# Extracting the intrinsic FET circuit in closed form

## Circuit and conventions

I treat a field-effect transistor at fixed bias as a linear two-port in common-source connection. Port 1 is gate–source, port 2 is drain–source, and both port currents count as positive into the device. Signals are phasors with time dependence $e^{j\omega t}$, where $j^2=-1$ and $\omega=2\pi f>0$. A capacitor then has admittance $j\omega C$, and a delay $\tau$ is a factor $e^{-j\omega\tau}$. The admittance matrix $Y$ is defined by

$$I_1=Y_{11}V_1+Y_{12}V_2,\qquad I_2=Y_{21}V_1+Y_{22}V_2 .$$

My premise is that the intrinsic transistor consists of four branches:

- From gate to source, a resistance $R_i$ in series with a capacitance $C_{gs}$. The voltage across $C_{gs}$, positive on the gate side, is $V_c$.
- From gate to drain, a feedback capacitance $C_{gd}$.
- From drain to source, a conductance $g_{ds}$ in parallel with a capacitance $C_{ds}$.
- From drain to source, a controlled current $GV_c$, with $G=g_m e^{-j\omega\tau}$.

The seven elements are real and independent of frequency, and all but $\tau$ are taken to be positive. I want each of them as an explicit function of the two-port parameters at one frequency.

## Problem 1. The admittance matrix

*Find the four Y parameters of the intrinsic circuit.*

**Solution.** The resistor and the capacitor of the gate branch carry the same current and divide $V_1$ between them, so

$$V_c=\frac{1/(j\omega C_{gs})}{R_i+1/(j\omega C_{gs})}\,V_1=\frac{V_1}{1+j\omega R_iC_{gs}} .$$

The gate branch carries $j\omega C_{gs}V_c$ and the controlled source carries $GV_c$. Referring both to $V_1$, I describe the four branches by

$$\begin{aligned}Y_{gs}&=\frac{j\omega C_{gs}}{1+j\omega R_iC_{gs}}, & Y_{gd}&=j\omega C_{gd},\\ Y_m&=\frac{G}{1+j\omega R_iC_{gs}}, & Y_{ds}&=g_{ds}+j\omega C_{ds}.\end{aligned}\tag{1}$$

Kirchhoff's current law at the gate and at the drain gives

$$I_1=Y_{gs}V_1+Y_{gd}(V_1-V_2),$$

$$I_2=Y_mV_1+Y_{ds}V_2+Y_{gd}(V_2-V_1).$$

I collect the coefficients of $V_1$ and $V_2$:

$$Y=\begin{pmatrix}Y_{gs}+Y_{gd}&-Y_{gd}\\ Y_m-Y_{gd}&Y_{ds}+Y_{gd}\end{pmatrix}.\tag{2}$$

The feedback branch enters all four entries, and each of the other branches enters one.

## Problem 2. The five passive elements

*Given $Y$ at one frequency, separate the branches and find $C_{gd}$, $g_{ds}$, $C_{ds}$, $R_i$ and $C_{gs}$.*

**Solution.** The entry $Y_{12}$ is the feedback branch with its sign reversed. Adding it to the diagonal entries and subtracting it from $Y_{21}$ removes the feedback from them:

$$\begin{aligned}Y_{gd}&=-Y_{12}, & Y_{gs}&=Y_{11}+Y_{12},\\ Y_m&=Y_{21}-Y_{12}, & Y_{ds}&=Y_{22}+Y_{12}.\end{aligned}\tag{3}$$

The feedback and output branches are linear in their elements when written as admittances, so I read off

$$C_{gd}=-\frac{\operatorname{Im}Y_{12}}{\omega},\qquad g_{ds}+j\omega C_{ds}=Y_{22}+Y_{12}.\tag{4}$$

The gate branch is a series connection, and its elements separate in the impedance:

$$\frac{1}{Y_{gs}}=R_i-\frac{j}{\omega C_{gs}} .$$

Its real and imaginary parts give

$$R_i=\operatorname{Re}\frac{1}{Y_{11}+Y_{12}},\qquad C_{gs}=-\frac{1}{\omega\operatorname{Im}\left[1/(Y_{11}+Y_{12})\right]}.\tag{5}$$

I have made no expansion in $\omega R_iC_{gs}$, so (5) holds for any value of that product. The order of the operations matters. Taking the imaginary part without first inverting would give

$$\frac{\operatorname{Im}Y_{gs}}{\omega}=\frac{C_{gs}}{1+(\omega R_iC_{gs})^2},$$

which lies below $C_{gs}$ and falls with frequency.

## Problem 3. Transconductance, delay and the spare equation

*Find $g_m$ and $\tau$. Then decide which matrices the circuit can represent, and whether the elements are unique.*

**Solution.** With $R_i$ and $C_{gs}$ known from (5), I undo the voltage divider in $Y_m$:

$$G=g_me^{-j\omega\tau}=(Y_{21}-Y_{12})(1+j\omega R_iC_{gs}).\tag{6}$$

Modulus and phase give

$$g_m=|G|,\qquad \tau=-\frac{\arg G}{\omega}.\tag{7}$$

One frequency fixes $\tau$ up to a multiple of $2\pi/\omega$. I choose the branch $-\pi\le\omega\tau<\pi$.

The last factor in (6) belongs to my choice of $V_c$ as the controlling voltage. The phase lag of $Y_m$ itself is $\omega\tau+\arctan(\omega R_iC_{gs})$. Dropping the factor would therefore add the charging lag of the gate branch to the extracted delay.

For any data, the values from (5) satisfy $1+j\omega R_iC_{gs}=j\omega C_{gs}/Y_{gs}$. This turns (6) into a second form, which I will need for the error analysis:

$$\frac{G}{C_{gs}}=j\omega\,\frac{Y_m}{Y_{gs}}.\tag{8}$$

A complex $2\times2$ matrix holds eight real numbers, and I have extracted seven. The remaining one is $\operatorname{Re}Y_{12}$, which vanishes in (2). To see its role, I take a general matrix, extract the elements and rebuild a matrix $\hat Y$ from them with (1) and (2). The branches $Y_{gs}$, $Y_m$ and $Y_{ds}$ come back unchanged, while $Y_{gd}$ loses its real part $-\operatorname{Re}Y_{12}$. Hence

$$Y-\hat Y=\operatorname{Re}Y_{12}\begin{pmatrix}-1&1\\1&-1\end{pmatrix}.\tag{9}$$

The circuit thus reproduces the matrix if and only if $\operatorname{Re}Y_{12}=0$, provided the extracted elements are admissible. By (4) to (7), they have the required signs when $\operatorname{Im}Y_{12}<0$, when $Y_{21}\ne Y_{12}$, and when both $Y_{11}+Y_{12}$ and $Y_{22}+Y_{12}$ have positive real and imaginary parts. Each element was forced by the data, so the solution is unique on the chosen branch of $\tau$.

## Problem 4. From scattering parameters to the intrinsic matrix

*The intrinsic circuit sits inside a known shell. Impedances $Z_g=R_g+j\omega L_g$ and $Z_d=R_d+j\omega L_d$ lead to the outer gate and drain terminals, and $Z_s=R_s+j\omega L_s$ joins the intrinsic source to ground. Pad capacitances $C_{pg}$ and $C_{pd}$ join the outer terminals to ground. Recover $Y$ from the scattering matrix $S$ at the outer terminals, for a real reference impedance $Z_0$ at both ports.*

**Solution.** I write $E$ for the unit matrix and assume that every inverse below exists. With the vectors $V_e$ and $I_e$ of outer voltages and currents, the incident and outgoing waves are

$$a=\frac{V_e+Z_0I_e}{2\sqrt{Z_0}},\qquad b=\frac{V_e-Z_0I_e}{2\sqrt{Z_0}},\qquad b=Sa .$$

Inserting $I_e=Y_eV_e$, with $Y_e$ the outer admittance matrix, gives $E-Z_0Y_e=S(E+Z_0Y_e)$. I solve this in both directions:

$$S=(E-Z_0Y_e)(E+Z_0Y_e)^{-1},\qquad Y_e=\frac{1}{Z_0}(E+S)^{-1}(E-S).\tag{10}$$

The pads share the outer voltages, so they add $Y_p=\operatorname{diag}(j\omega C_{pg},\,j\omega C_{pd})$ to the admittance matrix of everything behind them. The currents that pass the pads are $I_1$ and $I_2$, and their sum flows through $Z_s$. The outer voltages are therefore

$$V_{e1}=V_1+Z_gI_1+Z_s(I_1+I_2),\qquad V_{e2}=V_2+Z_dI_2+Z_s(I_1+I_2).$$

The series elements thus add a matrix $Z_{sh}$ to the intrinsic impedance matrix $Z=Y^{-1}$, and

$$Y_e=Y_p+\left(Y^{-1}+Z_{sh}\right)^{-1},\qquad Z_{sh}=\begin{pmatrix}Z_g+Z_s&Z_s\\Z_s&Z_d+Z_s\end{pmatrix}.\tag{11}$$

I remove the layers from the outside inward:

$$Y=\left[(Y_e-Y_p)^{-1}-Z_{sh}\right]^{-1}.\tag{12}$$

Equations (10), (12) and (4) to (7) lead from $S$ to the seven elements without iteration. The shell has eight parameters of its own, and the eight real numbers of one scattering matrix cannot fix all fifteen. The shell is therefore an input, and I next work out what an error in it does. A prime will mark a quantity obtained from faulty data.

## Problem 5. A leftover gate resistance

*The gate resistance subtracted in (12) is too small by $r_g$, and the rest of the shell is right. Find $R_i'$ and $C_{gs}'$, and recover $r_g$ from the data.*

**Solution.** The matrix $Y'$ that comes out of (12) describes the intrinsic circuit with $r_g$ in series with its gate. Its input voltage is $V_1'=V_1+r_gI_1$, so $I_1=Y_{11}(V_1'-r_gI_1)+Y_{12}V_2$. Solving for $I_1$ gives

$$Y_{11}'=\frac{Y_{11}}{1+r_gY_{11}},\qquad Y_{12}'=\frac{Y_{12}}{1+r_gY_{11}} .$$

I add these, invert the sum and use $Y_{11}=Y_{gs}+j\omega C_{gd}$:

$$\frac{1}{Y_{gs}'}=r_g+(1+j\omega r_gC_{gd})\left(R_i-\frac{j}{\omega C_{gs}}\right).$$

Formula (5) then returns

$$R_i'=R_i+r_g\left(1+\frac{C_{gd}}{C_{gs}}\right),\qquad \frac{C_{gs}}{C_{gs}'}=1-\omega^2r_gR_iC_{gs}C_{gd}.\tag{13}$$

The error in $R_i$ exceeds $r_g$ in magnitude, because the leftover resistor carries the feedback current as well as the current of the gate branch.

The spare equation of Problem 3 detects this error. Multiplying numerator and denominator of $Y_{12}'$ by the conjugate of the denominator, I find

$$\operatorname{Re}Y_{12}'=-\frac{\omega r_gC_{gd}\operatorname{Im}Y_{11}}{|1+r_gY_{11}|^2}.\tag{14}$$

Since $\operatorname{Im}Y_{11}>0$, this has the sign opposite to that of $r_g$.

To recover $r_g$, I write $1/Y_{12}'=1/Y_{12}+r_gY_{11}/Y_{12}$. The first term on the right is purely imaginary, and $Y_{11}/Y_{12}=Y_{11}'/Y_{12}'$. Taking real parts gives

$$r_g=\frac{\operatorname{Re}(1/Y_{12}')}{\operatorname{Re}(Y_{11}'/Y_{12}')}.\tag{15}$$

The denominator equals $-\operatorname{Im}Y_{11}/(\omega C_{gd})$ and does not vanish. This recovery rests on two premises: the feedback branch is a pure capacitance, and $r_g$ is the sole error.

## Problem 6. A leftover source resistance

*Now the subtracted source resistance is too small by $r_s$, and the rest of the shell is right. Find $R_i'$ and $C_{gs}'$. Which extracted quantities survive errors in both the gate and the source impedance?*

**Solution.** By (11), the leftover adds $r_s$ to all four entries of $Z$. With $\Delta=\det Z$, I express the branches (3) through those entries:

$$Y_{gs}=\frac{Z_{22}-Z_{12}}{\Delta},\qquad Y_m=\frac{Z_{12}-Z_{21}}{\Delta},\qquad Y_{ds}=\frac{Z_{11}-Z_{12}}{\Delta}.\tag{16}$$

Each numerator is a difference of two entries, so $r_s$ cancels in it. The determinant becomes

$$\Delta'=\Delta+r_s(Z_{11}+Z_{22}-Z_{12}-Z_{21})=\Delta\left[1+r_s(Y_{gs}+Y_m+Y_{ds})\right].$$

All three branches are divided by the same bracket. For the gate branch this means

$$\frac{1}{Y_{gs}'}=\frac{1}{Y_{gs}}+r_s\left(1+\frac{Y_m}{Y_{gs}}+\frac{Y_{ds}}{Y_{gs}}\right).$$

From (1), the two ratios are

$$\frac{Y_m}{Y_{gs}}=-\frac{g_m(\sin\omega\tau+j\cos\omega\tau)}{\omega C_{gs}},$$

$$\frac{Y_{ds}}{Y_{gs}}=g_{ds}R_i+\frac{C_{ds}}{C_{gs}}+j\left(\omega R_iC_{ds}-\frac{g_{ds}}{\omega C_{gs}}\right).$$

I insert them and apply (5):

$$\begin{aligned}R_i'&=R_i+r_s\left(1+g_{ds}R_i+\frac{C_{ds}}{C_{gs}}-\frac{g_m\sin\omega\tau}{\omega C_{gs}}\right),\\ \frac{C_{gs}}{C_{gs}'}&=1+r_s\left(g_m\cos\omega\tau+g_{ds}-\omega^2R_iC_{gs}C_{ds}\right).\end{aligned}\tag{17}$$

As $\omega\to0$, the capacitance ratio in (13) tends to one, whereas the ratio in (17) tends to $1+r_s(g_m+g_{ds})$. Lowering the frequency therefore does not remove the error that a source resistance causes in $C_{gs}$.

For the second question, (16) gives

$$\frac{Y_m}{Y_{gs}}=\frac{Z_{12}-Z_{21}}{Z_{22}-Z_{12}} .$$

A leftover gate impedance changes $Z_{11}$, which does not appear here. A leftover source impedance cancels in both differences. By (8), $G/C_{gs}$ is unaffected by either. As long as $C_{gs}'$ is positive, its modulus and phase give

$$\frac{g_m'}{C_{gs}'}=\frac{g_m}{C_{gs}},\qquad \tau'=\tau .\tag{18}$$

A leftover drain impedance adds to $Z_{22}$ and changes the ratio, so (18) requires the drain impedance and the pads to be right.

## Problem 7. A phase error in the gate branch

*An error in the data turns $Y_{gs}$ into $Y_{gs}e^{j\theta}$ and leaves $Y_m$ unchanged. Find its effect on $R_i$, $C_{gs}$, $g_m$ and $\tau$.*

**Solution.** I define the quality factor of the gate branch as $Q=1/(\omega R_iC_{gs})$, so that $1/Y_{gs}=R_i(1-jQ)$. The faulty impedance is

$$\frac{1}{Y_{gs}'}=R_i(1-jQ)(\cos\theta-j\sin\theta).$$

Separating real and imaginary parts, I get

$$\frac{R_i'}{R_i}=\cos\theta-Q\sin\theta,\qquad \frac{C_{gs}}{C_{gs}'}=\cos\theta+\frac{\sin\theta}{Q}.\tag{19}$$

To first order in $\theta$, the relative errors are $-Q\theta$ for $R_i$ and $-\theta/Q$ for $C_{gs}$. Their ratio is $Q^2$. Since $Q$ is proportional to $1/\omega$, the first-order error in $R_i$ from a given $\theta$ grows as the frequency is lowered. The extracted resistance passes through zero at $\tan\theta=1/Q$.

In (8), the error multiplies $G/C_{gs}$ by $e^{-j\theta}$. If $C_{gs}'$ stays positive and the phase stays on the chosen branch,

$$\frac{g_m'}{C_{gs}'}=\frac{g_m}{C_{gs}},\qquad \tau'=\tau+\frac{\theta}{\omega}.\tag{20}$$

## Problem 8. A GaAs pseudomorphic transistor at 10 GHz

I take a model of a GaAs pseudomorphic transistor at $f$ = 10 GHz, with $Z_0$ = 50 Ω. All its element values are assumed, and every number that follows belongs to this model.

The assumed shell has $R_g$ = 2 Ω, $R_d$ = 3 Ω, $R_s$ = 2 Ω, $L_g$ = 40 pH, $L_d$ = 40 pH, $L_s$ = 10 pH, $C_{pg}$ = 20 fF and $C_{pd}$ = 20 fF.

The assumed intrinsic elements are $C_{gs}$ = 200 fF, $R_i$ = 3 Ω, $C_{gd}$ = 25 fF, $g_m$ = 80 mS, $\tau$ = 1 ps, $g_{ds}$ = 5 mS and $C_{ds}$ = 50 fF.

I make a synthetic reading from them with (2), (11) and (10), and round each real and imaginary part to four decimals:

| Entry | Real part | Imaginary part |
|---|---|---|
| $S_{11}$ | 0.0408 | -0.8407 |
| $S_{12}$ | 0.0725 | 0.0575 |
| $S_{21}$ | -1.5986 | 3.4681 |
| $S_{22}$ | 0.3136 | -0.4151 |

*From this reading and the shell, extract the seven intrinsic elements and compare them with the assumed ones.*

**Solution.** Equation (10) gives the outer matrix $Y_e$, and (12) gives the intrinsic matrix $Y$. In mS they are:

| Entry | Re $Y_e$ | Im $Y_e$ | Re $Y$ | Im $Y$ |
|---|---|---|---|---|
| 11 | 1.104 | 14.388 | 0.4727 | 14.1210 |
| 12 | 0.007 | -1.716 | -0.0001 | -1.5704 |
| 21 | 68.867 | -16.447 | 79.5424 | -9.5912 |
| 22 | 4.181 | 5.534 | 5.0012 | 4.7127 |

I check the spare equation first. The real part of $Y_{12}$ is less than 1 percent of $|Y_{12}|$ in magnitude, and by (9) it measures the whole mismatch between $Y$ and the circuit I am about to extract.

The imaginary part of $Y_{12}$ gives $C_{gd}$ = 24.99 fF. The sum $Y_{22}+Y_{12}$ has real part $g_{ds}$ = 5.001 mS and imaginary part 3.142 mS, so $C_{ds}$ = 50.01 fF.

The impedance $1/(Y_{11}+Y_{12})$ has real part $R_i$ = 2.996 Ω and imaginary part −79.56 Ω. By (5), $C_{gs}$ = 200.0 fF, and then $\omega R_iC_{gs}$ = 0.0377.

The difference $Y_{21}-Y_{12}$ has modulus 79.95 mS and a phase lag of 0.1005 rad. The gate branch accounts for 0.0376 rad of that lag. Equations (6) and (7) give $g_m$ = 80.00 mS and $\tau$ = 1.000 ps. Without the last factor in (6), I would have reported a delay of 1.60 ps.

| Element | Assumed | Extracted | Deviation in percent |
|---|---|---|---|
| $C_{gd}$ in fF | 25 | 24.99 | -0.026 |
| $C_{gs}$ in fF | 200 | 200.0 | 0.016 |
| $R_i$ in Ω | 3 | 2.996 | -0.140 |
| $g_m$ in mS | 80 | 80.00 | 0.003 |
| $\tau$ in ps | 1 | 1.000 | 0.049 |
| $g_{ds}$ in mS | 5 | 5.001 | 0.022 |
| $C_{ds}$ in fF | 50 | 50.01 | 0.023 |

The three capacitances and the two conductances come back within 1 percent, and $R_i$ and $\tau$ within 3 percent. The unrounded reading returns the assumed values and a vanishing $\operatorname{Re}Y_{12}$, so these deviations come from the rounding.

## Problem 9. How firm are the extracted values?

*For the same model transistor, start from the unrounded reading and apply three assumed errors one at a time: $r_g$ = 1 Ω, $r_s$ = 1 Ω and $\theta$ = 0.01 rad. Find $R_i'$, $C_{gs}'$, $g_m'$ and $\tau'$ in each case.*

**Solution.** I use (13) and (18) for the gate error, (17) and (18) for the source error, and (19) and (20) for the phase error.

| Error | $R_i'$ in Ω | $C_{gs}'$ in fF | $g_m'$ in mS | $\tau'$ in ps |
|---|---|---|---|---|
| none | 3 | 200 | 80 | 1 |
| $r_g$ | 4.125 | 200.01 | 80.005 | 1 |
| $r_s$ | 3.865 | 184.38 | 73.751 | 1 |
| $\theta$ | 2.204 | 199.93 | 79.974 | 1.159 |

The gate error raises $R_i$ by 37.5 percent and $C_{gs}$ by 0.0059 percent. By (14), it also produces $\operatorname{Re}Y_{12}'$ = −0.0222 mS, which is larger in magnitude than the residue that rounding left in Problem 8. Formula (15) returns $r_g$ = 1 Ω, so I can correct the shell and repeat the extraction.

The source error raises $R_i$ by 28.8 percent and lowers both $C_{gs}$ and $g_m$ by 7.81 percent. It leaves the delay unchanged.

For the phase error, the gate branch has $Q$ = 26.5 at this frequency. The error lowers $R_i$ by 26.5 percent and $C_{gs}$ by 0.033 percent, and it lengthens the delay by 0.159 ps. A phase error of 0.0377 rad would bring the extracted $R_i$ to zero.

I compare the resistance $R_i'$ from (13), (17) and (19) with the assumed $R_i$ = 3 Ω as the extraction frequency varies, holding the model elements fixed and applying $r_g$ = 1 Ω, $r_s$ = 1 Ω and $\theta$ = 0.01 rad one at a time. The gate error raises $R_i'$ by a constant amount, and the source error by a nearly constant one. The phase error lowers it more and more as the frequency falls, so that $R_i'$ passes through zero at 2.65 GHz, where $\tan\theta=1/Q$, and is negative below that frequency.

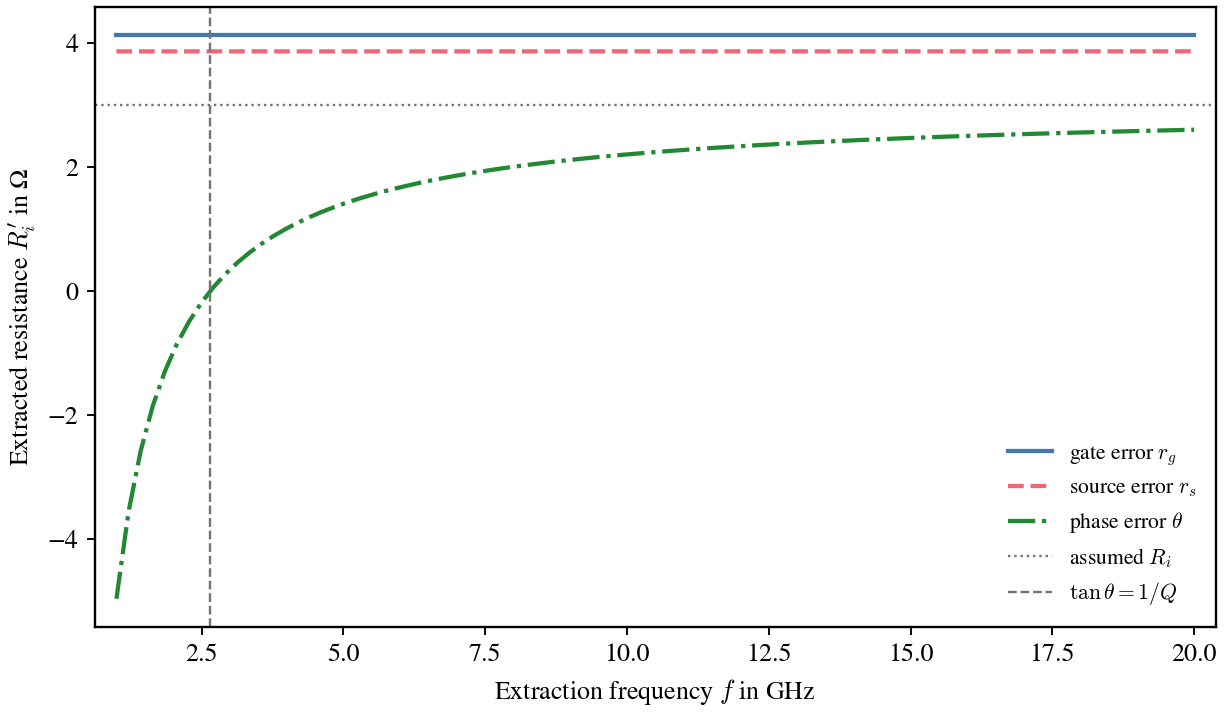

In each of the three cases, $R_i$ has the largest relative error of the four tabulated elements. The ratio $g_m/(2\pi C_{gs})$ is unchanged by all three errors and stays at 63.7 GHz for this model transistor.